# Nickel content needed to keep Cu₆Sn₅ hexagonal at room temperature

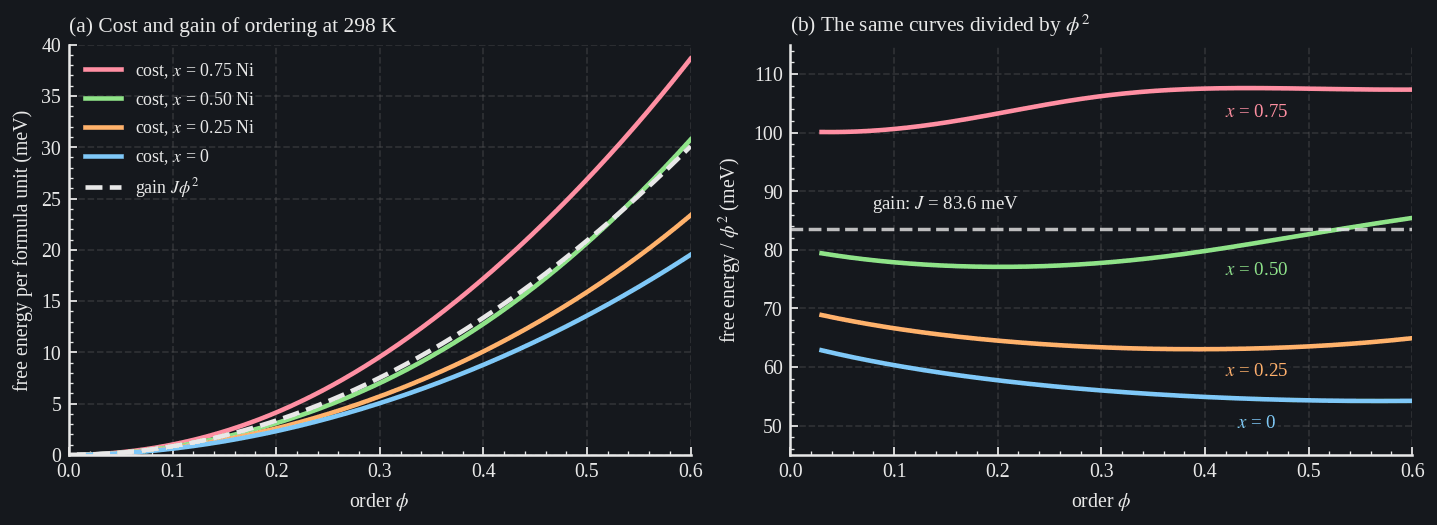

**Figure 1.** Model free energies of copper ordering in Cu₆Sn₅ at 298 K, for $x$ nickel atoms per formula unit. The order $\phi$ is the occupancy of one favoured interstitial sublattice minus that of each of the other four; $\phi=0$ is the hexagonal phase. (a) Free-energy cost of ordering (solid) and energy gained from it, $J\phi^2$ (dashed). (b) The same quantities divided by $\phi^2$. Nickel is placed at random and held fixed, with a chosen repulsion of 0.10 eV between each neighbouring nickel atom and interstitial copper atom. $J$ is set so that the nickel-free transition lies at 460 K.

Nickel raises the cost of ordering at every $\phi$ drawn. Randomly placed nickel makes some interstitial sites better than others, and copper spread over all five sublattices is freer to use the better ones than copper gathered mainly on one. The hexagonal phase is stable against this ordering when the cost exceeds the gain at every $\phi>0$. For $x=0.50$ the two nearly coincide in Fig. 1a, but division by $\phi^2$ turns the gain into a horizontal line and separates them (Fig. 1b). The test then needs only one number per composition: the lowest value of its curve, $m_x$. If $m_x$ lies below the dashed line, some degree of order lowers the free energy. The green curve fails this test and the pink one passes, so the critical composition $x^*$ lies between them.

Its value can be estimated by reading the two minima from Fig. 1b, the pink one at the far left of its curve, and interpolating linearly:

$$x^*\approx0.50+0.25\,\frac{J-m_{0.50}}{m_{0.75}-m_{0.50}}.$$

The dashed line lies a little more than a quarter of the way from the green minimum to the pink one, which gives $x^*\approx0.57$. With 11 atoms in the formula unit, this is about 5 at.% nickel. The spacing of the minima also shows the direction of the error. From blue to orange to green to pink, $x$ rises in equal steps but $m_x$ rises by a larger amount each time. A smooth curve through the minima therefore bends upwards and runs below the straight line joining green to pink, so it reaches $J$ at a somewhat larger $x$. Solving the model directly gives $x^*=0.59$. This content depends strongly on the chosen repulsion, and a direct preference of nickel for either crystal structure, left out here, would also shift it.